\paragraph{On ``a coherent diffusive wire''.}
Consider a wire of length $L$ and mean free path $l$ between ideal leads, with $N$ channels per spin and $l\ll L\ll Nl$. Premises are full phase coherence, $k_BT\ll\hbar D/L^2$ with $D$ the diffusion coefficient, no spin-orbit scattering, and a spin splitting much smaller than $\hbar D/L^2$. Let $\tau_n$ be the transmission eigenvalues of one spin species and $M_k=\sum_n\tau_n^k$. Landauer's formula, summed over both spins, reads
\begin{equation}
G=\frac{2e^2}{h}\,M_1 .\label{eq:landauer}
\end{equation}
The index $\beta$ is 1 with time-reversal symmetry and 2 when a magnetic field breaks it. The result is $\operatorname{var}M_1=2/(15\beta)$, hence
\begin{equation}
\operatorname{var}G=\frac{2}{15\beta}\left(\frac{2e^2}{h}\right)^2 .\label{eq:result}
\end{equation}

\paragraph{On the unit: a WRONG attempt.}
\emph{This attempt is wrong.} A fully open channel conducts $e^2/h$, so conductance is counted in that unit. The number $2/15$ is the variance of the count at $\beta=1$. Therefore
\begin{equation}
\operatorname{var}G=\frac{2}{15}\left(\frac{e^2}{h}\right)^2
\qquad\text{(wrong)},\label{eq:wrong}
\end{equation}
and the root-mean-square (rms) fluctuation is 14.1 $\mu$S.

\paragraph{On the symptom.}
Under the premises both spins meet the same disorder and have the same $\tau_n$. In each sample $G_\uparrow=G_\downarrow=(e^2/h)M_1$, so $G=2G_\uparrow$ and $\operatorname{var}G=4\operatorname{var}G_\uparrow$. But $\operatorname{var}G_\uparrow=(2/15)(e^2/h)^2$, which is what \eqref{eq:wrong} assigns to both spins together. A nonzero variance cannot equal four times itself.

\paragraph{On the faulty line.}
The fault is the sentence ``The number $2/15$ is the variance of the count''. It is the variance of $M_1$, which counts channels of one spin. A count in units of $e^2/h$ is $2M_1$, with variance $8/15$.

\paragraph{On ``one finds 2/15'': the mended derivation.}
Put $\lambda_n=(1-\tau_n)/\tau_n$ and $u=1+L/l$. For independent, weakly scattering slices that mix all channels isotropically, the Dorokhov--Mello--Pereyra--Kumar equation gives $d\langle F\rangle/du=\langle\mathcal{L}F\rangle$ with
\begin{equation}
\mathcal{L}=\frac{2}{\beta N+2-\beta}\sum_n\frac1J\,\partial_{\lambda_n}\lambda_n(1+\lambda_n)J\,\partial_{\lambda_n},
\qquad J=\prod_{i<j}|\lambda_i-\lambda_j|^\beta .
\end{equation}
Differentiation yields
\begin{equation}
\begin{aligned}
\mathcal{L}M_1&=-\frac{\beta M_1^2+(2-\beta)M_2}{\beta N+2-\beta},\\
\mathcal{L}M_1^2-2M_1\mathcal{L}M_1&=\frac{4(M_2-M_3)}{\beta N+2-\beta}.
\end{aligned}\label{eq:drift}
\end{equation}
The second line is the noise added per unit $u$. It is of order one, while $M_k$ is of order $N$, so fluctuations may be linearised about the means. For the means, the leading part of $\mathcal{L}M_k$ comes from $J$:
\begin{equation}
\mathcal{L}M_k\simeq\frac{2k}{N}\sum_{i<j}\tau_i\tau_j\,
\frac{\tau_i^{k-1}(1-\tau_i)-\tau_j^{k-1}(1-\tau_j)}{\tau_i-\tau_j}.
\end{equation}
With $m_k=\langle M_k\rangle/N$ and primes for $d/du$, this becomes
\begin{equation}
\begin{aligned}
m_1'&=-m_1^2,\qquad m_2'=2m_1^2-4m_1m_2,\\
m_3'&=6m_1m_2-6m_1m_3-3m_2^2 .
\end{aligned}
\end{equation}
At zero length $m_k(1)=1$, so
\begin{equation}
\begin{aligned}
m_1&=\frac1u,\qquad m_2=\frac{2}{3u}+\frac{1}{3u^4},\\
m_3&=\frac{8}{15u}+\frac{1}{3u^4}-\frac{1}{5u^6}+\frac{1}{3u^7}.
\end{aligned}
\end{equation}
For $v=\operatorname{var}M_1$, linearising the drift in \eqref{eq:drift} and adding the noise gives
\begin{equation}
v'=-\frac{4}{u}\,v+\frac4\beta\,(m_2-m_3),\qquad v(1)=0 .
\end{equation}
The integrating factor $u^4$ leads to
\begin{equation}
v=\frac{4}{\beta u^4}\int_1^u w^4\,[m_2(w)-m_3(w)]\,dw
=\frac{2}{15\beta}\left[1-\frac{6u-5}{u^6}\right].\label{eq:v}
\end{equation}
For $L\gg l$ the bracket tends to 1. Multiplying by the square of the prefactor in \eqref{eq:landauer} gives \eqref{eq:result}.

The full variance \eqref{eq:v} is compared with its long-wire limit $2/(15\beta)$, drawn as horizontal lines, as $L/l$ varies at fixed $\beta=1$ or $\beta=2$. Both curves rise from zero, reach 89 percent of their limits at $L=l$, and then flatten onto them.

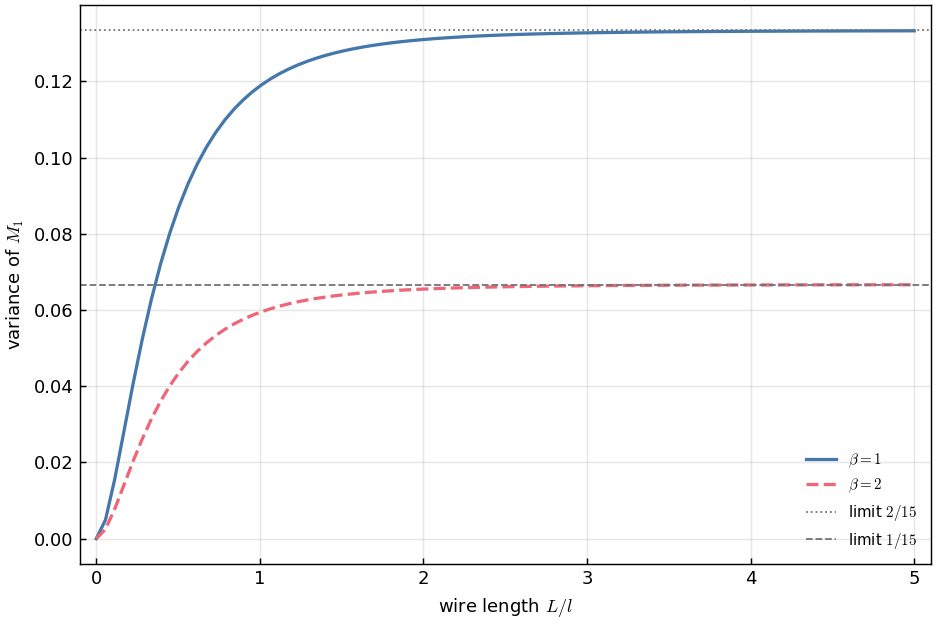

\paragraph{On the size of the error.}
Model a silver wire at 0.05 K with mean resistance $\bar R=$ 500 $\Omega$ by the premises above, with time-reversal symmetry. Assumed parameters are $L=$ 200 nm, $l=$ 10 nm and $D=$ 0.004 m$^2$/s. To leading order $\langle G\rangle=1/\bar R$, and $\langle M_1\rangle=N/u$ then gives $N=$ 542. The three small ratios are $l/L=$ 0.050, $L/(Nl)=$ 0.037 and $k_BTL^2/(\hbar D)=$ 0.065. The bracket in \eqref{eq:v} falls short of 1 by 1.41 parts per million.

To first order in the fluctuation, $\delta R=-\bar R^2\,\delta G$. The rms values are:
\begin{center}
\begin{tabular}{lcc}
 & $\delta G$ ($\mu$S) & $\delta R$ ($\Omega$)\\
wrong, \eqref{eq:wrong} & 14.1 & 3.54\\
mended, \eqref{eq:result} & 28.3 & 7.07
\end{tabular}
\end{center}
The slip makes the variance four times too small and the rms value two times too small. The mended fluctuation is 1.41 percent of the mean conductance. When a magnetic field breaks time-reversal symmetry under the same premises, the variance halves and the rms conductance fluctuation becomes 20.0 $\mu$S.